\section{Floating-body potential behind the cryogenic kink}

Consider an n-channel transistor with its source at zero potential. The body potential $V_{BS}$ is measured from the source, so $V_{BS}>0$ biases the source junction forward. The elementary charge $q$ is positive, all currents are counted as positive in their conventional direction from drain to source, and $\ln$ is the natural logarithm. The symbol $I_{ch}$ denotes the electron current that enters the high-field region near the drain, before multiplication. The current at the drain terminal is called $I_D$.

The kink is the rise of $I_D$, at fixed gate voltage, that follows when holes from impact ionisation charge the body and lower the threshold voltage. The model rests on these premises:
\begin{itemize}
\item The body contact carries no current, and the neutral part of the body is an equipotential.
\item Holes enter the body through impact ionisation and leave through the source junction. There is no other leakage path.
\item Electrons injected from the source into the body recombine before they reach the drain, so there is no bipolar gain.
\item The acceptor density $N_A$ is uniform. The depletion layer under the gate is fully ionised and has a sharp edge, also when acceptors in the neutral body are frozen out.
\end{itemize}

\subsection*{Problem 1. The hole current}

The high-field region extends from $x=0$ to $x=\ell$ at the drain. An electron creates $\alpha(x)\,dx$ electron--hole pairs on the path $dx$, and holes create none. Find the hole current $I_h$ delivered to the body and the drain current $I_D$.

\paragraph{Solution.} Let $I_n(x)$ and $I_p(x)$ be the electron and hole currents. Pair creation gives
\begin{equation}
\frac{dI_n}{dx}=\alpha(x)\,I_n,\qquad I_n(0)=I_{ch},
\end{equation}
and therefore
\begin{equation}
I_n(\ell)=M I_{ch},\qquad M=\exp\!\left(\int_0^\ell \alpha(x)\,dx\right).
\label{eq:M}
\end{equation}
In the steady state the total current $I_n+I_p$ does not depend on $x$. No holes enter from the drain, so $I_p(\ell)=0$. Equating the totals at the two ends gives $I_{ch}+I_p(0)=MI_{ch}$, and hence
\begin{equation}
I_h=I_p(0)=(M-1)I_{ch},\qquad I_D=MI_{ch}.
\label{eq:Ih}
\end{equation}
In terms of the terminal current, $I_h=(1-1/M)I_D$. The factor $M-1$ thus belongs to the current before multiplication. The source terminal carries the channel current and the junction current, $I_{ch}+I_h=MI_{ch}$, which equals $I_D$ as current conservation demands.

The balance in Eq.~\eqref{eq:Ih} uses $M$ as the ratio $I_n(\ell)/I_{ch}$. It does not use the exponential form in Eq.~\eqref{eq:M}, so it also holds when holes ionise.

\subsection*{Problem 2. The body potential}

The source junction obeys
\begin{equation}
I_J(V_{BS})=I_0\left[\exp\!\left(\frac{V_{BS}}{V_\eta}\right)-1\right],\qquad V_\eta=\frac{\eta k_BT}{q},
\label{eq:diode}
\end{equation}
with saturation current $I_0$ and ideality factor $\eta$. Find the steady body potential for a fixed hole current, and show that the body moves towards it.

\paragraph{Solution.} With a body capacitance $C_b>0$, conservation of charge reads
\begin{equation}
C_b\frac{dV_{BS}}{dt}=I_h-I_J(V_{BS}).
\label{eq:charge}
\end{equation}
The right-hand side vanishes when $\exp(V_{BS}/V_\eta)=1+I_h/I_0$. With Eq.~\eqref{eq:Ih} this becomes
\begin{equation}
V_{BS}=\frac{\eta k_BT}{q}\ln\!\left[1+\frac{(M-1)I_{ch}}{I_0}\right].
\label{eq:VBS}
\end{equation}
Since $I_J$ increases strictly with $V_{BS}$, the right-hand side of Eq.~\eqref{eq:charge} is positive below this potential and negative above it. The body therefore charges up to the steady value from below and discharges to it from above.

Two limits follow. For $I_h\ll I_0$ the logarithm is linear, and the junction acts as a resistance $V_\eta/I_0$. For $I_h\gg I_0$, a tenfold hole current raises $V_{BS}$ by $V_\eta\ln 10$. Without ionisation, $M=1$ and $V_{BS}=0$.

\subsection*{Problem 3. Fixing the saturation current}

The junction carries the current $I_1$ at the forward bias $V_1$, at the same temperature and with the same $\eta$. Eliminate $I_0$ from the body potential.

\paragraph{Solution.} Equation~\eqref{eq:diode} at the calibration point gives
\begin{equation}
I_0=\frac{I_1}{\exp(V_1/V_\eta)-1}.
\label{eq:I0}
\end{equation}
Write $r=I_h/I_1$ and insert Eq.~\eqref{eq:I0} into the argument of the logarithm:
\begin{equation}
1+r\left(e^{V_1/V_\eta}-1\right)
=r\,e^{V_1/V_\eta}\left[1+\left(\frac1r-1\right)e^{-V_1/V_\eta}\right].
\end{equation}
Taking the logarithm yields
\begin{equation}
V_{BS}=V_1+V_\eta\ln\frac{I_h}{I_1}
+V_\eta\ln\!\left[1+\left(\frac{I_1}{I_h}-1\right)e^{-V_1/V_\eta}\right].
\label{eq:anchor}
\end{equation}
The last term vanishes at $I_h=I_1$. It can be dropped when $|I_1/I_h-1|\,e^{-V_1/V_\eta}\ll1$. The body potential is then the calibration voltage plus a logarithmic correction, and the small number $I_0$ no longer appears.

\subsection*{Problem 4. The threshold drop}

The gate oxide has the capacitance per area $C_{ox}$, and the semiconductor has the permittivity $\varepsilon_s$. Let $q\phi_F$ be the distance of the Fermi level below the intrinsic level in the neutral body. Threshold at $V_{BS}=0$ is defined by the surface band bending $2\phi_F$, and the inversion charge at threshold is left out of the charge balance. Find the threshold drop caused by $V_{BS}$.

\paragraph{Solution.} In a depletion layer of width $w$ the field at depth $x$ is $qN_A(w-x)/\varepsilon_s$. Its integral over the layer is the band bending $\psi$:
\begin{equation}
\psi=\frac{qN_Aw^2}{2\varepsilon_s},\qquad
w=\sqrt{\frac{2\varepsilon_s\psi}{qN_A}}.
\label{eq:w}
\end{equation}
The depletion charge per area has the magnitude $qN_Aw=\sqrt{2\varepsilon_sqN_A\psi}$. With the flat-band voltage $V_{FB}$, the voltage between gate and body is
\begin{equation}
V_{GB}=V_{FB}+\psi+\gamma\sqrt{\psi},\qquad
\gamma=\frac{\sqrt{2\varepsilon_sqN_A}}{C_{ox}}.
\end{equation}
The channel electrons at the source end are in equilibrium with the source. Threshold therefore requires a fixed surface potential relative to the source. A body raised by $V_{BS}$ already supplies part of it, so the band bending needed is $\psi=2\phi_F-V_{BS}$. Adding $V_{BS}$ to $V_{GB}$ gives the threshold voltage between gate and source:
\begin{equation}
V_T(V_{BS})=V_{FB}+2\phi_F+\gamma\sqrt{2\phi_F-V_{BS}}.
\end{equation}
The drop $\Delta=V_T(0)-V_T(V_{BS})$ is
\begin{equation}
\Delta(V_{BS})=\gamma\left[\sqrt{2\phi_F}-\sqrt{2\phi_F-V_{BS}}\right],
\qquad 0\le V_{BS}<2\phi_F.
\label{eq:drop}
\end{equation}
A second route confirms the factors. Differentiating $V_T$ gives
\begin{equation}
-\frac{dV_T}{dV_{BS}}=\frac{\gamma}{2\sqrt{2\phi_F-V_{BS}}}
=\frac{\varepsilon_s/w}{C_{ox}},
\end{equation}
the ratio of depletion capacitance to oxide capacitance. Its integral from zero to $V_{BS}$ returns Eq.~\eqref{eq:drop}. As the body charges, $w$ shrinks and this ratio grows. Hence, for $V_{BS}>0$, the drop exceeds its linear estimate $\gamma V_{BS}/(2\sqrt{2\phi_F})$.

\subsection*{Problem 5. Feedback through the channel current}

The lower threshold raises $I_{ch}$, which raises the hole current. Let the transistor be saturated, with
\begin{equation}
I_{ch}=\frac{\beta}{2}\left[V_0+\Delta(V_{BS})\right]^2,
\label{eq:square}
\end{equation}
where $V_0>0$ is the gate overdrive at $V_{BS}=0$. Gate voltage, drain voltage and $M>1$ are held fixed. State the equation for $V_{BS}$, and give a sufficient condition for a single, stable solution.

\paragraph{Solution.} Equations~\eqref{eq:VBS} and \eqref{eq:square} combine to $V_{BS}=R(V_{BS})$, with
\begin{equation}
R(V)=V_\eta\ln\!\left\{1+\frac{(M-1)\beta}{2I_0}\left[V_0+\Delta(V)\right]^2\right\}.
\label{eq:R}
\end{equation}
Let $R_m=R(2\phi_F)$, where $\Delta$ is continued to its end value $\gamma\sqrt{2\phi_F}$. Suppose $R_m<2\phi_F$. Then $R(V)-V$ is positive at $V=0$ and negative at $V=2\phi_F$, so a solution exists between them. Because $R$ increases with $V$, every solution lies between $R(0)$ and $R_m$.

The slope of $R$ is
\begin{equation}
R'(V)=\frac{I_h}{I_0+I_h}\,
\frac{V_\eta\gamma}{\left[V_0+\Delta(V)\right]\sqrt{2\phi_F-V}}.
\label{eq:slope}
\end{equation}
The first fraction is below one, $\Delta$ is not negative, and $V\le R_m$ on the interval that can hold solutions. There the slope obeys
\begin{equation}
R'(V)<G_m,\qquad G_m=\frac{V_\eta\gamma}{V_0\sqrt{2\phi_F-R_m}}.
\label{eq:gain}
\end{equation}
If $G_m\le1$, then $R(V)-V$ falls strictly across that interval, and the solution is single.

It is also stable. The charging current $I_h-I_J$ has the sign of $R(V)-V$, since the logarithm preserves order. This sign is positive below the solution and negative above it. The body potential therefore returns after a small displacement.

At the same gate voltage, the drain current relative to its value without ionisation is
\begin{equation}
K=\frac{I_D}{\beta V_0^2/2}=M\left(1+\frac{\Delta}{V_0}\right)^2.
\label{eq:K}
\end{equation}
The factor $M$ is the direct contribution of the generated carriers. The squared factor is the contribution of the floating body.

\subsection*{Problem 6. A thick-oxide input-output transistor at 30 K}

Apply the chain to a model thick-oxide input-output transistor of a 180 nm process at 30 K. The process label is not the oxide thickness and enters no formula. The drain voltage is 3.3 V, and the gate overdrive at $V_{BS}=0$ is 1.5 V.

The assumed device parameters are an oxide thickness of 7 nm, relative permittivities of 12 for the semiconductor and 4 for the oxide, $N_A=$ 10¹⁷ $\mathrm{cm^{-3}}$, $\phi_F=$ 0.55 V and $\beta=$ 2 × 10⁻⁴ $\mathrm{A/V^2}$. The source junction has an assumed ideality factor of 8 and an assumed calibration point of 10⁻⁹ A at 0.8 V. At the stated drain voltage, $M-1$ is assumed to be 10⁻³. Find the body potential, the threshold drop and the current ratio $K$.

\paragraph{Solution.} The voltage scale of the junction is $V_\eta=$ 0.0207 V. Equation~\eqref{eq:I0} gives $I_0=$ 1.59 × 10⁻²⁶ A. The oxide capacitance is the oxide permittivity divided by the thickness, which leads to $\gamma=$ 0.365 $\mathrm{V^{1/2}}$.

\emph{First pass, without feedback.} The channel current at $V_{BS}=0$ is 2.25 × 10⁻⁴ A, and the hole current is 2.25 × 10⁻⁷ A. Equation~\eqref{eq:VBS} then gives $V_{BS}=$ 0.912 V. The first two terms of Eq.~\eqref{eq:anchor} give the same value to the figures shown. The threshold drop at this stage is 0.224 V.

\emph{Check of the feedback.} Equation~\eqref{eq:R} gives $R_m=$ 0.921 V, which is below $2\phi_F=$ 1.10 V. The bound in Eq.~\eqref{eq:gain} is $G_m=$ 0.0119, which is below one. The model therefore has one body potential, and it is stable.

\emph{Self-consistent result.} Solving $V_{BS}=R(V_{BS})$ gives
\begin{itemize}
\item a body potential of 0.918 V,
\item a threshold drop of 0.227 V,
\item a drain current of 2.98 × 10⁻⁴ A, and
\item a current ratio $K$ of 1.33.
\end{itemize}
Feedback raises the body potential by 0.00583 V over the first pass. The overdrive is now 1.73 V. This is below the drain voltage, so the assumption of saturation is consistent.

The charge picture gives the same drop. By Eq.~\eqref{eq:w}, the depletion layer at threshold narrows from 121 nm to 49.2 nm. The charge $qN_A$ times this change in width, divided by $C_{ox}$, is the threshold drop found above. The linear estimate would give 0.160 V, which is smaller, as Problem 4 requires.

The same equations show how the kink develops as $M$ grows. The table keeps the gate overdrive at $V_{BS}=0$ and all device parameters fixed, and solves $V_{BS}=R(V_{BS})$ for three values of $M-1$.

\begin{center}
\begin{tabular}{cccc}
\hline
$M-1$ & $V_{BS}$ (V) & $\Delta$ (V) & $K$ \\
\hline
10⁻⁷ & 0.726 & 0.159 & 1.22 \\
10⁻⁵ & 0.822 & 0.190 & 1.27 \\
10⁻³ & 0.918 & 0.227 & 1.33 \\
\hline
\end{tabular}
\end{center}

From one row to the next, $M-1$ grows by a factor of 100. The logarithm turns this factor into a step of 0.0952 V in body potential, and feedback adds a further amount. In the last row the generated carriers by themselves raise the current by the fraction 10⁻³, while the threshold drop raises it by the fraction 0.325. In this model the kink is thus chiefly a threshold effect: impact ionisation supplies the small current that biases the body, and the gate-controlled channel supplies most of the additional drain current.

The plot below shows $K$ and its two factors from Eq.~\eqref{eq:K} against $M-1$, at 30 K and a gate overdrive at $V_{BS}=0$ of 1.5 V, with all other device parameters also held fixed. Over most of the range $K$ all but coincides with the threshold factor, which rises slowly, while $M$ stays close to one. Only towards the right end does the direct contribution lift $K$ visibly above the threshold factor.

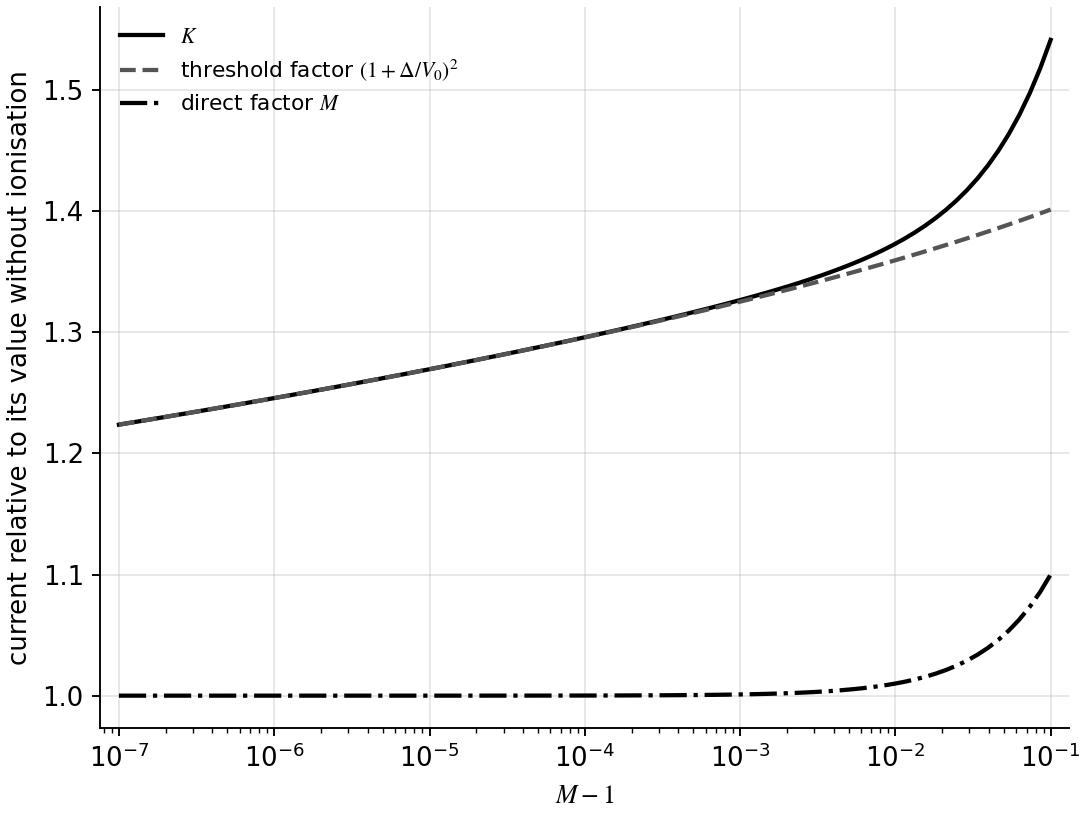

